Question: Does the window between missing and bridging contacts survive a spread in hole width?

I am modelling contact holes in a chemically amplified resist at reduced dose. At fixed pitch, let u be the hole-width offset from the point where the two failure rates cross, positive for wider holes. Per hole I use

missing: p₀ exp(−a u)
bridging: p₀ exp(b u)

with a, b > 0. The total is least at u = ln(a/b)/(a + b). Both rates stay below a limit p* over a window of width (1/a + 1/b) ln(p*/p₀), which exists only for p* > p₀. This treats all holes as having the same offset. What changes if their widths vary across the field, and does it matter more when I cut the dose?

Answer:

For a Gaussian spread in the intended local hole width, with standard deviation σ, the window shrinks by (a + b)σ²/2. This loss does not depend on p₀. If the dose cut raises p₀ and leaves a, b and σ alone, the same loss is taken from a smaller window.

Where the assumption enters

Let u now be the mean offset, and let one hole have the offset u + δ, with δ averaging to zero. Here δ is the variation in the intended local width, such as that from mask errors. The random failure at a given local width is already contained in your two rates.

The limit p* applies to the failure rate averaged over the holes. For missing holes that average is

P_miss(u) = p₀ exp(−a u) ⟨exp(−aδ)⟩.

Your window formula sets ⟨exp(−aδ)⟩ = 1. That is right for δ = 0, but with a spread the narrow holes gain more failures than the wide ones save.

The first correction

Expanding the average for small aσ gives

ln⟨exp(−aδ)⟩ = a²σ²/2 + terms of third and higher order in a.

For a Gaussian δ the first term is the whole answer. To see this, complete the square in the exponent:

−aδ − δ²/(2σ²) = −(δ + aσ²)²/(2σ²) + a²σ²/2.

The shifted Gaussian integrates to the same area as the original one, so

P_miss(u) = p₀ exp(−a u + a²σ²/2)
P_bridge(u) = p₀ exp(b u + b²σ²/2).

Write L = ln(p*/p₀). Requiring both averages to be below p* gives

−L/a + aσ²/2 < u < L/b − bσ²/2,

and the width of the window is

W = (1/a + 1/b) L − (a + b)σ²/2.

It is positive only if L > abσ²/2.

Your formula keeps its form

The averaged rates cross at u = (a − b)σ²/2, where both equal

p₀′ = p₀ exp(abσ²/2).

In terms of this new crossing rate,

W = (1/a + 1/b) ln(p*/p₀′).

The slopes a and b are unchanged. The least total therefore still lies ln(a/b)/(a + b) above the crossing, but the crossing itself has moved:

u_best = ln(a/b)/(a + b) + (a − b)σ²/2.

This also tells you when not to apply the correction. If you fitted your rates to failure counts pooled over the same Gaussian spread at each mean offset, the fit has returned p₀′. Subtracting (a + b)σ²/2 again would count the spread twice.

How large it is at reduced dose

Take a model resist with assumed slopes a = 4 nm⁻¹ and b = 3 nm⁻¹, and an assumed Gaussian spread σ = 0.4 nm. Let the limit be p* = 10⁻⁹. The crossing rate is assumed to be 10⁻¹² at full dose and 10⁻¹⁰ at reduced dose, with u measured from the crossing at each dose.

Here aσ = 1.6 and bσ = 1.2. These are not small, so the numbers rest on the Gaussian form and not on the expansion.

The loss is 0.560 nm at either dose:

Full dose: 4.03 nm without spread, 3.47 nm with it, a loss of 14%.
Reduced dose: 1.34 nm without spread, 0.783 nm with it, a loss of 42%.

At reduced dose the best mean offset moves from 0.0411 nm to 0.121 nm. The window closes when σ reaches √(2L/(ab)) = 0.619 nm.

Both curves fall by the same amount as the spread grows, until the reduced-dose window closes with 2.69 nm still open at full dose. They give the window width W against σ for a = 4 nm⁻¹, b = 3 nm⁻¹ and p* = 10⁻⁹, with the crossing rate of each dose held fixed; zero means that no window is left.

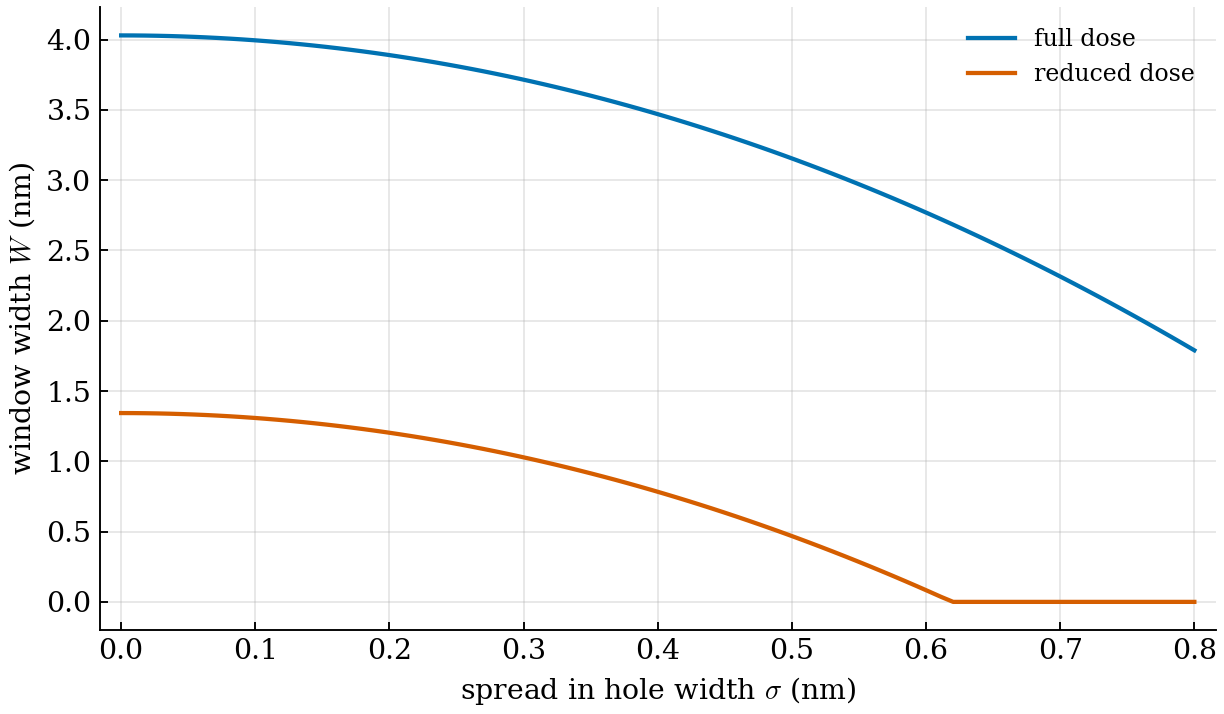

Suppose you kept the uncorrected window and worked at its edges. The averaged missing rate at the narrow edge would be exp(a²σ²/2) = 3.60 times p*. The averaged bridging rate at the wide edge would be exp(b²σ²/2) = 2.05 times p*.

One check remains, because an exponential rate can exceed 1 far out in the Gaussian tail, and a probability cannot. Capping each hole's rate at 1 changes the averages at the two corrected reduced-dose edges by less than a fraction 10⁻⁶, so the cap does not affect the widths at the figures shown.